# When does a wall film start to peel? Critical thickness for steady edge delamination

An elastic film of thickness $h$, Young's modulus $E$ and Poisson's ratio $\nu$ is bonded to a flat wall of thickness $H\gg h$. The bonded film carries the same tension $\sigma>0$ in both in-plane directions, uniform through its thickness. The film has a straight free edge, and an interface crack has run inwards from it.

Conventions for all six problems:

- $x$ points along the direction of crack growth, $y$ along the crack front, $z$ out of the wall.
- Tension is positive. The stress $\sigma_z$ in the film is zero away from the crack tip.
- Film and wall are isotropic and linearly elastic.
- The deformation is plane strain: crack growth leaves the strain along $y$ unchanged at every depth.
- The crack faces transmit no traction.
- Strains $\varepsilon_x,\varepsilon_y$ are elastic strains, measured from the stress-free state of the material.

Cover each solution until you have written down your own prediction.

## Problem 1. Split the stored energy

A sheet carries in-plane stresses $\sigma_x$ and $\sigma_y$. Write its elastic energy per volume $u$ in terms of $\sigma_x$ and $\varepsilon_y$. Then evaluate it for $\sigma_x=\sigma_y=\sigma$.

**Predict first.** Crack growth changes $\sigma_x$ but leaves $\varepsilon_y$ alone. Will the energy contain a product of the two?

### Solution

With $\sigma_z=0$, Hooke's law reads

$$\varepsilon_x=\frac{\sigma_x-\nu\sigma_y}{E},\qquad \varepsilon_y=\frac{\sigma_y-\nu\sigma_x}{E}.$$

Raising both stresses in proportion from zero does the work

$$u=\tfrac12(\sigma_x\varepsilon_x+\sigma_y\varepsilon_y)=\frac{\sigma_x^2+\sigma_y^2-2\nu\sigma_x\sigma_y}{2E}.$$

The second Hooke equation gives $\sigma_y=E\varepsilon_y+\nu\sigma_x$. Hence

$$\sigma_y^2-2\nu\sigma_x\sigma_y=\sigma_y(\sigma_y-2\nu\sigma_x)=(E\varepsilon_y+\nu\sigma_x)(E\varepsilon_y-\nu\sigma_x)=E^2\varepsilon_y^2-\nu^2\sigma_x^2,$$

and the energy becomes

$$u=\frac{(1-\nu^2)\,\sigma_x^2}{2E}+\frac{E\,\varepsilon_y^2}{2}.$$

There is no product term. One part belongs to the stress that the crack can release, the other to the strain that it cannot change.

For equal stresses $\sigma$, the strain is $\varepsilon_y=(1-\nu)\sigma/E$, so the bonded film stores

$$u_0=\frac{(1-\nu^2)\sigma^2+(1-\nu)^2\sigma^2}{2E}=\frac{(1-\nu)\sigma^2}{E}.$$

## Problem 2. What does the detached film keep?

Far behind the crack front the film is separated from the wall. Find its stresses, its energy per volume $u_1$, and the fraction of $u_0$ that it has lost.

**Predict first.** The detached film is free at its edge and on both faces. Has it lost all of its energy?

### Solution

Cut the detached film at some $x$ and consider the piece between the cut and the free edge. No force acts on its edge or faces in the $x$ direction, so the force through the cut is zero. The stress was uniform through the thickness before separation, so the film releases it by a uniform contraction along $x$, and $\sigma_x=0$ at every depth.

Along $y$ the strain stays at $(1-\nu)\sigma/E$. With $\sigma_x=0$ this strain requires

$$\sigma_y=E\varepsilon_y=(1-\nu)\sigma.$$

The film therefore remains stretched along the crack front and keeps

$$u_1=\frac{(1-\nu)^2\sigma^2}{2E}.$$

The loss is the first term of the split energy:

$$u_0-u_1=\frac{(1-\nu^2)\sigma^2}{2E},\qquad \frac{u_0-u_1}{u_0}=\frac{1+\nu}{2}.$$

For $0\le\nu<1/2$ this fraction lies between one half and three quarters. If you predicted a complete loss, you also released the stress along $y$, which plane strain forbids.

## Problem 3. From energy loss to critical thickness

Let $G$ be the elastic energy released per area of new crack, and let $\Gamma$ be the energy per area needed to separate the interface. $\Gamma$ is taken at the mode mix of this crack, that is, at its ratio of sliding to opening at the tip. Leave the energy of the wall aside until Problem 4. Find $G$ for a long crack and the thickness $h_c$ at which $G=\Gamma$.

**Predict first.** The detached strip gets longer as the crack grows. Does $G$ grow with it?

### Solution

Take the crack front so far from the free edge and from the other end of the film that neither affects the stress field around the tip. The stress field around the tip then moves along with the tip and keeps its shape. An advance $da$ has one net effect: a length $da$ of bonded film, far ahead, is exchanged for a length $da$ of detached film, far behind.

The outer boundaries do no work. They are free of force along $x$, and they do not move along $y$. Per length of front, the released energy is therefore

$$G\,da=h\,(u_0-u_1)\,da,$$

which gives

$$G=\frac{(1-\nu^2)\,\sigma^2h}{2E}.$$

The crack length has dropped out. This is the meaning of *steady* delamination.

**Check by another route.** Release the film by lowering $\sigma_x$ from $\sigma$ to zero at fixed $\varepsilon_y$. Inserting $\sigma_y=E\varepsilon_y+\nu\sigma_x$ in Hooke's law gives

$$\varepsilon_x=\frac{(1-\nu^2)\sigma_x}{E}-\nu\varepsilon_y.$$

The strip contracts by the strain $(1-\nu^2)\sigma/E$ while the force per width falls linearly from $\sigma h$ to zero. Half the product of the two is again $G$.

Steady growth requires $G\ge\Gamma$. Since $G$ is proportional to $h$, the threshold is

$$\boxed{h_c=\frac{2E\,\Gamma}{(1-\nu^2)\,\sigma^2}}$$

For $h<h_c$ the film releases less energy than the interface consumes, and steady delamination cannot proceed. For $h>h_c$ there is an energy surplus.

**Stop and compare.** What threshold would follow from the wrong guess that all of $u_0$ is released? Setting $hu_0=\Gamma$ gives $E\Gamma/[(1-\nu)\sigma^2]$, which is $(1+\nu)/2$ times the correct $h_c$.

## Problem 4. Does the wall join in?

The bonded film pulls on the wall, and the wall stores energy too. Let the wall have modulus $E_w$ and Poisson's ratio $\nu_w$, be free to bend, and carry no other stress along $x$. Find its contribution to $G$ to leading order in $h/H$.

**Predict first.** The wall is much thicker than the film. Does the larger volume make its energy larger or smaller?

### Solution

Measure $z$ from the middle plane of the wall, positive towards the film. Ahead of the crack, the total force and moment through a cross-section vanish. The film contributes the force $\sigma h$ per width at $z\approx H/2$. The wall must supply the force $-\sigma h$ and the moment $-\sigma hH/2$. The linear stress profile with these two resultants is

$$\sigma_w(z)=-\frac{\sigma h}{H}\left(1+\frac{6z}{H}\right).$$

Behind the crack front the film no longer pulls, and the wall stress along $x$ is zero. The split of Problem 1 holds at each depth of the wall, and the part with $\varepsilon_y$ cancels between the two states. The wall therefore releases

$$G_w=\frac{1-\nu_w^2}{2E_w}\int_{-H/2}^{H/2}\sigma_w^2\,dz=\frac{2(1-\nu_w^2)\,\sigma^2h^2}{E_wH}.$$

With the plane-strain moduli $\bar E=E/(1-\nu^2)$ and $\bar E_w=E_w/(1-\nu_w^2)$, the sum is

$$G+G_w=\frac{\sigma^2h}{2\bar E}\left(1+\frac{4\bar E}{\bar E_w}\frac{h}{H}\right).$$

The stress in the wall falls as $1/H$, so its square times the thickness also falls as $1/H$. The larger volume loses against the smaller stress. For $H\to\infty$ the wall term vanishes, and the boxed threshold is the thick-wall limit.

## Problem 5. Turn up the stress

(a) The stress doubles while $E$, $\nu$ and $\Gamma$ stay the same. What happens to $h_c$?

(b) A film has the tension $\sigma_0$ at its deposition temperature. The wall and film are then heated together by $\Delta T$. Their linear expansion coefficients are $\alpha_w$ and $\alpha_f$, with $\alpha_w>\alpha_f$. These coefficients, $E$, $\nu$ and $\Gamma$ are taken as independent of temperature. Find the new stress and the heating $\Delta T_2$ that doubles it.

**Predict first.** Does heating make this film more or less likely to peel?

### Solution

(a) The stress enters $h_c$ as $\sigma^{-2}$. Doubling it cuts the allowed thickness to one quarter.

(b) The thick wall sets the in-plane size of the bonded film. Heating stretches the wall by $\alpha_w\Delta T$, whereas the free film would grow by $\alpha_f\Delta T$. The difference is added to the elastic strain of the film in both directions. Equal strains $\varepsilon$ correspond to equal stresses $E\varepsilon/(1-\nu)$, so

$$\sigma=\sigma_0+\frac{E}{1-\nu}(\alpha_w-\alpha_f)\,\Delta T.$$

Heating raises the tension and, since $E$, $\nu$ and $\Gamma$ stay the same, lowers $h_c$. The added stress equals $\sigma_0$ at

$$\Delta T_2=\frac{(1-\nu)\,\sigma_0}{E\,(\alpha_w-\alpha_f)}.$$

## Problem 6. Oxide seasoning on an anodised aluminium wall

A deposition chamber has anodised aluminium walls of thickness 20 mm. After a clean, a plasma-deposited (PECVD) oxide seasoning film of 500 nm is laid down. Each wafer run then adds 60 nm of the same oxide to the wall, at the same temperature and with the same stress.

The oxide is a model film with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Young's modulus $E$ | 70 GPa |
| Poisson's ratio $\nu$ | 0.17 |
| tension $\sigma_0$ at the deposition temperature | 150 MPa |
| expansion coefficient $\alpha_f$ | 0.5 ppm/K |
| toughness $\Gamma$ of the interface between film and anodic layer | 1 J/m² |

$\Gamma$ is assumed to be the same at all thicknesses and temperatures compared here. The anodic layer is assumed to be thin compared with the wall, and to stay bonded and uncracked. The wall metal is modelled as pure aluminium with $\alpha_w=$ 23.1 ppm/K (compiled value at 293 K, Kaye and Laby Online). Expansion coefficients and elastic constants are taken as independent of temperature.

Find the critical thickness and the number of runs that keep the film below it

1. at the deposition temperature,
2. if the coated wall is afterwards heated by 50 K,
3. if it is heated by $\Delta T_2$.

Then check the thick-wall limit.

**Predict first.** In the third case $h_c$ is one quarter of its first value. Will the number of runs also be one quarter?

### Solution

**Which formula applies.** The thick wall fixes the in-plane strain of the anodic layer. In this limit the layer stores the same energy ahead of the crack and behind it, and adds nothing to $G$. The boxed threshold holds with the oxide's own $E$, $\nu$ and $\sigma$.

**Stress.** Heating by 50 K adds 95.3 MPa of tension. The stress doubles at $\Delta T_2=$ 78.7 K.

**Runs.** After $n$ runs the film thickness is $h_s+nd$, with the seasoning thickness $h_s$ and the increment $d$ per run. The largest whole number of runs that keeps it below $h_c$ is the integer part of $(h_c-h_s)/d$, provided this ratio is not itself an integer.

| Wall state | $\sigma$ (MPa) | $h_c$ (µm) | Runs |
|---|---|---|---|
| deposition temperature | 150 | 6.41 | 98 |
| heated by 50 K | 245 | 2.40 | 31 |
| heated by $\Delta T_2$ | 300 | 1.60 | 18 |

The last row has one quarter of the first row's thickness but less than one quarter of its runs. The seasoning film takes the same share $h_s$ out of a smaller allowance.

**Thick-wall check.** The wall term of Problem 4 needs $\bar E_w$. Compiled room-temperature constants of aluminium (Blaschke) are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa. For randomly oriented grains that all share one strain (Voigt's premise), the bulk and shear moduli are

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad \mu=\frac{C_{11}-C_{12}+3C_{44}}{5}.$$

The isotropic relations $E_w=2\mu(1+\nu_w)$ and $\nu_w=(3\kappa-2\mu)/[2(3\kappa+\mu)]$ then give

$$\bar E_w=\frac{4\mu(3\kappa+\mu)}{3\kappa+4\mu},$$

which is 80.2 GPa. The anodic layer is left out of this estimate.

The relative wall term $w=4\bar Eh_c/(\bar E_wH)$ is largest for the thickest film, in the first row. There it amounts to 0.12 %. With the wall included, the threshold $h$ obeys $h(1+wh/h_c)=h_c$. Hence $h<h_c$, which gives $h>h_c/(1+w)>h_c(1-w)$. The threshold falls by less than the fraction $w$, and the first row's count of 98 runs is unchanged.

**Result for the model film.** At the deposition temperature, steady edge delamination needs more than 6.41 µm of oxide. Heating the coated wall by 50 K lowers this threshold to 2.40 µm, so a film that was below the threshold when deposited can exceed it without any further growth.

The step from the heated wall's tension to its critical thickness is plotted here as $h_c$ against the heating $\Delta T$, with $E=$ 70 GPa, $\nu=$ 0.17, $\sigma_0=$ 150 MPa, $\Gamma=$ 1 J/m², $\alpha_f=$ 0.5 ppm/K and $\alpha_w=$ 23.1 ppm/K held fixed. The horizontal line is the film after 60 runs, 4.10 µm thick. It lies below the threshold at the deposition temperature, but the falling curve crosses it at a heating of 19.7 K.

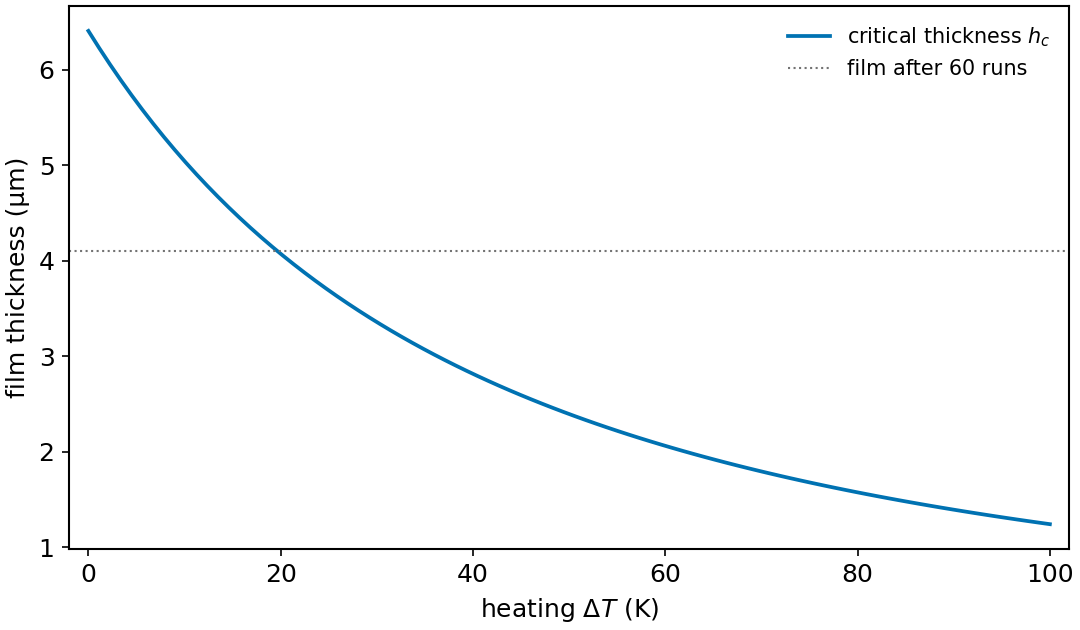

